\section*{The Hartree--Fock energy of a neutral atom at large $Z$}

\subsection*{Conventions and premises}

Take $Z$ nonrelativistic electrons, each with two spin states, around a fixed point nucleus of charge $Z$, and treat $Z$ as a parameter that tends to infinity. We use atomic units, $\hbar=m_e=e^2/(4\pi\varepsilon_0)=1$, so energies are in hartree. The Hartree--Fock energy $E_{\mathrm{HF}}$ is the minimum, over Slater determinants with one-particle density matrix $\gamma$ and density $\rho$, of
\begin{equation}\label{hf}
E[\gamma]=\mathrm{Tr}\left[\left(-\tfrac12\nabla^2-Z/r\right)\gamma\right]+D[\rho]+E_x[\gamma],
\end{equation}
where the direct and exchange energies are
\begin{equation}\label{dx}
\begin{aligned}
D[\rho]&=\frac12\iint\frac{\rho(\mathbf r)\rho(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r',\\
E_x[\gamma]&=-\frac12\sum_{\sigma,\sigma'}\iint\frac{|\gamma(\mathbf r\sigma,\mathbf r'\sigma')|^2}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r'.
\end{aligned}
\end{equation}
For a reference density $n$, define
\begin{equation}\label{pot}
V(\mathbf r)=-\frac Zr+\int\frac{n(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r',\qquad H=-\tfrac12\nabla^2+V.
\end{equation}
Expanding the quadratic form $D[\rho-n]$ turns \eqref{hf} into the identity
\begin{equation}
E[\gamma]=\mathrm{Tr}(H\gamma)-D[n]+D[\rho-n]+E_x[\gamma].
\end{equation}
We choose for $n$ the Thomas--Fermi density of Step 1 and adopt three premises. Each is assumed to hold up to an energy $o(Z^{5/3})$, a remainder whose ratio to $Z^{5/3}$ tends to zero.
\begin{enumerate}
\item The minimizing $\gamma$ may be replaced by the projector on the negative-energy states of $H$, and $D[\rho-n]$ may be dropped.
\item For the Thomas--Fermi potential, the sum $S[V]$ of the negative eigenvalues of $H$ consists of its phase-space value $S_0[V]$, the second-order gradient correction from $r>r_c$, and a core contribution $C$, where $Z^{-1}\ll r_c\ll Z^{-1/3}$. For a shifted Coulomb potential with the same $1/r$ term and constant term at the nucleus, the eigenvalue sum averaged over the filling of the outermost shell has the same decomposition, with the same $C$.
\item Exchange may be evaluated at each point with the density matrix of a uniform, unpolarized electron gas of the local density $n$.
\end{enumerate}
The first premise reduces the problem to
\begin{equation}\label{start}
E_{\mathrm{HF}}=S[V]-D[n]+E_x+o(Z^{5/3}).
\end{equation}

\subsection*{Step 1. The Thomas--Fermi atom}

\begin{quote}
\textbf{Predict.} Within a radius $L$, $Z$ electrons have a kinetic energy of order $Z^{5/3}/L^2$ and a Coulomb energy of order $-Z^2/L$. How do $L$ and the total energy scale with $Z$?
\end{quote}

Minimizing the sum gives $L\sim Z^{-1/3}$ and an energy of order $Z^{7/3}$. To find the coefficient, fill at each point all momenta with $p^2/2+V<0$. The Fermi momentum is $k=\sqrt{-2V}$, taken as zero where $V>0$, and
\begin{equation}\label{local}
n=\frac{k^3}{3\pi^2},\qquad
f(V)=2\int_{p<k}\frac{d^3p}{(2\pi)^3}\left(\frac{p^2}{2}+V\right)=-\frac{k^5}{15\pi^2}.
\end{equation}
The phase-space value of the eigenvalue sum is $S_0[V]=\int f\,d^3r$. For $r>0$, \eqref{pot} implies Poisson's equation $\nabla^2V=-4\pi n$. Substitute
\begin{equation}\label{scale}
V=-\frac{Z\phi(x)}{r},\qquad r=bx,\qquad b=b_0Z^{-1/3},\qquad b_0=\frac12\left(\frac{3\pi}{4}\right)^{2/3}.
\end{equation}
The left side of Poisson's equation becomes $-Z\phi''/(b^3x)$ and the right side $-(4/3\pi)\,[2Z\phi/(bx)]^{3/2}$. The choice of $b$ cancels the constants and leaves the Thomas--Fermi equation
\begin{equation}\label{tf}
\phi''=\frac{\phi^{3/2}}{\sqrt x},\qquad \phi(0)=1,\qquad \phi(\infty)=0.
\end{equation}
We use the known theorem that this problem has a unique solution, which is positive and has Sommerfeld's asymptotic form $\phi\simeq144/x^3$. With $B=-\phi'(0)$, two integrations near the origin give
\begin{equation}\label{small}
\phi=1-Bx+\tfrac43x^{3/2}+\dots
\end{equation}
A spherical shell contains $4\pi r^2n\,dr=Zx\phi''\,dx$ electrons. The total is $Z[x\phi'-\phi]_0^\infty=Z$, so filling up to zero energy makes the atom neutral.

\subsection*{Step 2. The leading energy}

Define three pure numbers,
\begin{equation}
P=\int_0^\infty\frac{\phi^{5/2}}{\sqrt x}\,dx,\qquad Q=\int_0^\infty\phi'^2\,dx,\qquad I=\int_0^\infty\phi^2\,dx.
\end{equation}

\begin{quote}
\textbf{Predict.} Multiplying \eqref{tf} by $\phi$ and integrating relates $P$ and $Q$ to $B$. Which multiplier gives a second relation?
\end{quote}

The first relation is $P=\int\phi\phi''dx=B-Q$. For the second, multiply by $x\phi'$ and integrate by parts. The left side gives $\frac12\int x(\phi'^2)'dx=-Q/2$, the right side gives $\frac25\int x^{1/2}(\phi^{5/2})'dx=-P/5$, and the boundary terms vanish at both ends. Hence
\begin{equation}\label{pq}
P=\tfrac57B,\qquad Q=\tfrac27B.
\end{equation}
The number of electrons per shell gives $\int nV\,d^3r=-Z^2P/b$ and $\int n\,(Z/r)\,d^3r=Z^2B/b$. Since $f=\frac25nV$ by \eqref{local}, we have $S_0=-\frac25Z^2P/b$. From \eqref{pot}, $2D[n]=\int n\,(V+Z/r)\,d^3r=Z^2(B-P)/b$. Together with \eqref{pq}, these yield
\begin{equation}\label{etf}
E_{\mathrm{TF}}=S_0[V]-D[n]=-\frac{3B}{7}\frac{Z^2}{b}=-c_0Z^{7/3},\qquad c_0=\frac{3B}{7b_0}.
\end{equation}

\subsection*{Step 3. Dirac exchange}

\begin{quote}
\textbf{Predict.} The exchange hole holds one electron within a distance of order $1/k$, and $k\sim Z^{2/3}$ at fixed $x$. Which power of $Z$ does the exchange energy carry?
\end{quote}

Each of the $Z$ electrons gains an energy of order $k$, so the power is $Z^{5/3}$. By premise 3, the density matrix is diagonal in spin, and at separation $s$ it equals, for each spin,
\begin{equation}
\gamma(s)=\int_{p<k}\frac{d^3p}{(2\pi)^3}\,e^{i\mathbf p\cdot\mathbf s}=\frac{k^3}{2\pi^2}\,\frac{j_1(ks)}{ks}.
\end{equation}
Here $j_0(y)=\sin y/y$ and $j_1=-j_0'$ are spherical Bessel functions. The relation $j_1'=j_0-2j_1/y$ gives $(j_0^2+j_1^2)'=-4j_1^2/y$, and therefore $\int_0^\infty j_1^2\,dy/y=1/4$. The two spins cancel the factor $1/2$ in \eqref{dx}, so the exchange energy per volume is
\begin{equation}
-\int_0^\infty\frac{\gamma(s)^2}{s}\,4\pi s^2\,ds=-\frac{k^4}{\pi^3}\int_0^\infty\frac{j_1(y)^2}{y}\,dy=-\frac{k^4}{4\pi^3}.
\end{equation}
With $k^2=2Z\phi/r$ we have $\int k^4d^3r=16\pi Z^2bI$. Thus $E_x=E_{\mathrm D}+o(Z^{5/3})$, with the Dirac term
\begin{equation}\label{dirac}
E_{\mathrm D}=-\frac{1}{4\pi^3}\int k^4\,d^3r=-c_xZ^{5/3},\qquad c_x=\frac{4b_0I}{\pi^2}.
\end{equation}

\subsection*{Step 4. Schwinger's gradient term}

\begin{quote}
\textbf{Predict.} A correction with two gradients carries the relative factor $(kL)^{-2}$. Does it compete with exchange?
\end{quote}

It does: $kL\sim Z^{1/3}$, and $Z^{7/3}Z^{-2/3}=Z^{5/3}$. Where $V$ is smooth, the Wigner--Kirkwood expansion through two gradients reads, for each spin,
\begin{equation}
\langle\mathbf r|e^{-\beta H}|\mathbf r\rangle=\frac{e^{-\beta V}}{(2\pi\beta)^{3/2}}\left[1-\frac{\beta^2}{12}\nabla^2V+\frac{\beta^3}{24}(\nabla V)^2\right].
\end{equation}
The function $\min(H,0)$, whose trace is $S$, is a linear superposition of the operators $e^{-\beta H}$ by Laplace inversion. Under this superposition the leading term, summed over spin, becomes $f(V)$, and each extra factor $\beta$ acts as $-d/dV$. From $dk/dV=-1/k$ we obtain $f''=-k/\pi^2$ and $f'''=1/(\pi^2k)$. The correction to $f$ is then
\begin{equation}\label{grad}
-\frac{f''}{12}\nabla^2V-\frac{f'''}{24}(\nabla V)^2=\frac{k\nabla^2V+\nabla\cdot(k\nabla V)}{24\pi^2},
\end{equation}
where we used $\nabla\cdot(k\nabla V)=k\nabla^2V-(\nabla V)^2/k$.

Integrate \eqref{grad} over $r>r_c$. By Gauss's theorem the divergence becomes a flux, which vanishes at infinity because $V\propto r^{-4}$ there. At the core radius it leaves
\begin{equation}\label{flux}
\Phi[V]=-\frac{1}{6\pi}\left[r^2k\,\frac{dV}{dr}\right]_{r=r_c}.
\end{equation}

\begin{quote}
\textbf{Predict.} Apply Poisson's equation to the remaining term $k\nabla^2V$. Which earlier integral appears?
\end{quote}

Since $\nabla^2V=-4k^3/(3\pi)$, the integral is again that of $k^4$. Extending it into the core adds $O(Z^{5/3}x_c)$, where $x_c=r_c/b$ tends to zero by premise 2. Up to $o(Z^{5/3})$ the volume term is therefore
\begin{equation}\label{schw}
E_{\mathrm S}=-\frac{1}{18\pi^3}\int k^4\,d^3r=\tfrac29E_{\mathrm D}.
\end{equation}

\subsection*{Step 5. Scott's core term}

By \eqref{small}, $V$ shares its $1/r$ term and its constant term with the shifted Coulomb potential
\begin{equation}
V_C=-\frac Zr+\frac{Z^2}{2\nu^2},\qquad \nu^2=\frac{Zb}{2B}\propto Z^{2/3}.
\end{equation}
Premise 2 lets us read $C$ from this potential. Its levels are $-Z^2/(2j^2)+Z^2/(2\nu^2)$ with $j=1,2,\dots$, and each holds $2j^2$ electrons. With $M$ the integer part of $\nu$,
\begin{equation}
S[V_C]=-Z^2\sum_{j=1}^{M}\left(1-\frac{j^2}{\nu^2}\right).
\end{equation}
The substitution $r=2\nu^2z/Z$ turns the phase-space value into a beta integral equal to $5\pi/16$:
\begin{equation}
S_0[V_C]=-\frac{32Z^2\nu}{15\pi}\int_0^1z^{-1/2}(1-z)^{5/2}\,dz=-\tfrac23Z^2\nu.
\end{equation}

\begin{quote}
\textbf{Predict.} The same value follows if the sum over $j$ is replaced by an integral from $0$ to $\nu$. What does the trapezoidal rule suggest for $S-S_0$?
\end{quote}

The integral includes half of a term $j=0$, worth $-Z^2/2$, which the spectrum lacks; this suggests $+Z^2/2$. To confirm it, use $\sum_{j=1}^Mj^2=M(M+1)(2M+1)/6$ and write $M=\nu-\frac12-\theta$, with $-\frac12\le\theta<\frac12$:
\begin{equation}
S[V_C]-S_0[V_C]=Z^2\left[\frac12+\frac{\theta^2-1/12}{\nu}+\frac{\theta(1-4\theta^2)}{12\nu^2}\right].
\end{equation}
Premise 2 takes $C$ from the average over shell filling, that is, over $\theta$. Both polynomials in $\theta$ have zero mean over its range, so the averaged difference is $\frac12Z^2+o(Z^{5/3})$. The gradient correction for $V_C$ reduces to $\Phi[V_C]$, because $\nabla^2V_C=0$ for $r>0$ and the outer flux vanishes where $k=0$. Hence
\begin{equation}
C=\tfrac12Z^2-\Phi[V_C].
\end{equation}
It remains to compare the two fluxes. In \eqref{flux}, $r^2\,dV/dr=Z(\phi-x\phi')$ and $k=[2Z\phi/(bx)]^{1/2}$, so $\Phi[V]$ is of order $Z^{5/3}x_c^{-1/2}$. Passing to $V_C$ replaces $\phi$ by $1-Bx$, a relative change $O(x_c^{3/2})$ by \eqref{small}. The fluxes thus differ by $O(Z^{5/3}x_c)$, and
\begin{equation}\label{sum}
S[V]=S_0[V]+\tfrac12Z^2+E_{\mathrm S}+o(Z^{5/3}).
\end{equation}

\subsection*{Step 6. The constants $B$ and $I$}

\begin{quote}
\textbf{Predict.} The differential equation in \eqref{tf} is unchanged by $\phi(x)\to\lambda^3\phi(\lambda x)$. What does it become in variables that are invariant under this scaling?
\end{quote}

It becomes a first-order equation. Take Majorana's variables
\begin{equation}
t=144^{-1/6}x^{1/2}\phi^{1/6},\qquad u=-(16/3)^{1/3}\phi^{-4/3}\phi',
\end{equation}
for which $x\phi'/\phi=-3t^2u$ and, by \eqref{tf}, $x^2\phi''/\phi=12t^3$. Logarithmic differentiation gives $x\,dt/dx=t(1-t^2u)/2$ and $x\,du/dx=4t(tu^2-1)$, so that
\begin{equation}\label{maj}
\frac{du}{dt}=\frac{8(tu^2-1)}{1-t^2u},\qquad \frac{d\ln\phi}{dt}=-\frac{6tu}{1-t^2u}.
\end{equation}
The nucleus lies at $t=0$, and Sommerfeld's form puts infinity at $t=u=1$. Insert $u=\sum_ma_m(1-t)^m$ with $a_0=1$, and write $u^2=\sum_mq_m(1-t)^m$. Equating powers gives, for $m\ge1$,
\begin{equation}
(m+1)\sum_{j=1}^ma_ja_{m+1-j}=2(m+8)q_m-(m+15)q_{m-1}.
\end{equation}
For $m=1$ this is $a_1^2-18a_1+8=0$. Near $t=1$ we have $x\,dt/dx\simeq(2-a_1)(1-t)/2$, so the approach to $t=1$ at large $x$ requires $a_1<2$ and selects $a_1=9-\sqrt{73}$. Each later equation is linear in the new coefficient $a_m$.

We sum the series through $a_{10}$ as a $[5/5]$ Pad\'e approximant and integrate the second equation of \eqref{maj} from $\phi=1$ at $t=0$. Since $x=144^{1/3}t^2\phi^{-1/3}$, the numbers $P$, $Q$ and $I$ become quadratures over $t$, such as
\begin{equation}
I=2\cdot144^{1/3}\int_0^1\frac{t\,\phi^{5/3}}{1-t^2u}\,dt.
\end{equation}
From \eqref{pq} we take $B=\frac76(Q+\frac45P)$, a combination whose first variation vanishes by \eqref{tf}. The results are
\begin{equation}
B=1.588,\qquad I=0.6154,\qquad b_0=0.8853.
\end{equation}

\subsection*{Step 7. The assembled energy}

\begin{quote}
\textbf{Predict.} What fraction of the $Z^{5/3}$ term is exchange?
\end{quote}

By \eqref{schw}, $E_{\mathrm D}+E_{\mathrm S}=\frac{11}{9}E_{\mathrm D}$, so exchange supplies nine elevenths. Inserting \eqref{etf}, \eqref{dirac} and \eqref{sum} into \eqref{start} gives, under premises 1--3,
\begin{equation}\label{result}
\begin{aligned}
E_{\mathrm{HF}}&=-c_0Z^{7/3}+\tfrac12Z^2-\tfrac{11}{9}c_xZ^{5/3}+o(Z^{5/3})\\
&=-0.7687\,Z^{7/3}+\tfrac12Z^2-0.2699\,Z^{5/3}+o(Z^{5/3}),
\end{aligned}
\end{equation}
with the exchange part
\begin{equation}
E_x=-0.2208\,Z^{5/3}+o(Z^{5/3}).
\end{equation}
Let $E_{\mathrm{gs}}$ be the ground-state energy of the same neutral, nonrelativistic atom. The variational principle and Bach's theorem give $0\le E_{\mathrm{HF}}-E_{\mathrm{gs}}\le AZ^{5/3-\delta}$ at large $Z$, with positive constants $A$ and $\delta$. Correlation is therefore of lower order than exchange, and $E_{\mathrm{gs}}$ shares the three terms of \eqref{result}.

The nuclear charge $Z$ runs along a logarithmic axis in the plot, which shows the scaled binding energy $-E/Z^{7/3}$ from \eqref{result}, without its remainder, as the Scott, gradient and exchange terms are added in turn. Scott's term lowers the binding below the Thomas--Fermi limit $c_0=0.7687$ and fades only as $Z^{-1/3}$, so all three curves approach that limit slowly. The gradient and exchange terms restore part of the binding, with exchange supplying nine elevenths of this gain, and the gaps between the curves close faster, as $Z^{-2/3}$.

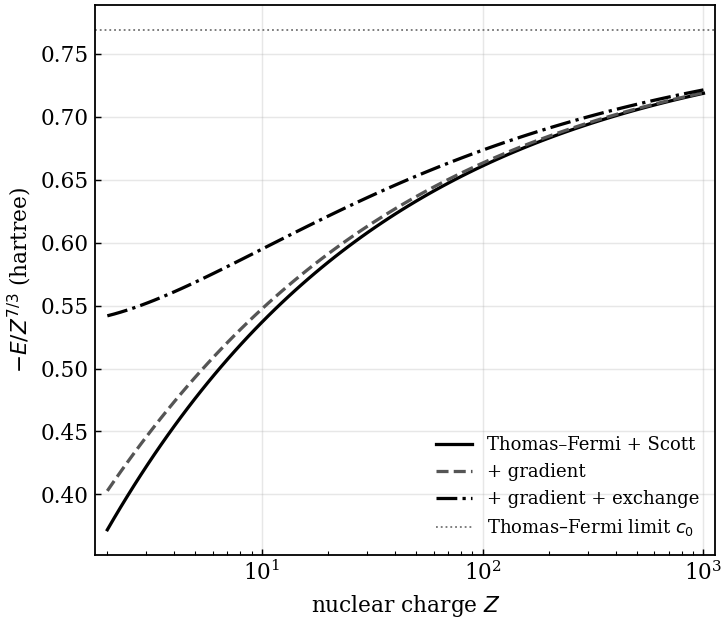

\subsection*{Illustration: exchange along the alkaline-earth series}

\begin{quote}
\textbf{Predict.} Barium has 14 times the nuclear charge of beryllium. By what factor does the Dirac term grow, and does its ratio to $E_{\mathrm{TF}}$ rise or fall?
\end{quote}

The table evaluates the asymptotic exchange term \eqref{dirac}, without its remainder, at each nuclear charge. The last column is $E_{\mathrm D}/E_{\mathrm{TF}}=(c_x/c_0)Z^{-2/3}$.

\begin{center}
\begin{tabular}{lrrrr}
\hline
Atom & $Z$ & $-E_{\mathrm D}$ (hartree) & $-E_{\mathrm D}/Z$ (hartree) & $E_{\mathrm D}/E_{\mathrm{TF}}$ (\%)\\
\hline
Be & 4 & 2.23 & 0.556 & 11.4 \\
Mg & 12 & 13.9 & 1.16 & 5.48 \\
Ca & 20 & 32.5 & 1.63 & 3.90 \\
Sr & 38 & 94.8 & 2.50 & 2.54 \\
Ba & 56 & 181 & 3.23 & 1.96 \\
\hline
\end{tabular}
\end{center}

From beryllium to barium the Dirac term grows in magnitude by a factor of 81.3. Its magnitude per electron grows as $Z^{2/3}$, by a factor of 5.81, and its ratio to the Thomas--Fermi energy falls by that same factor.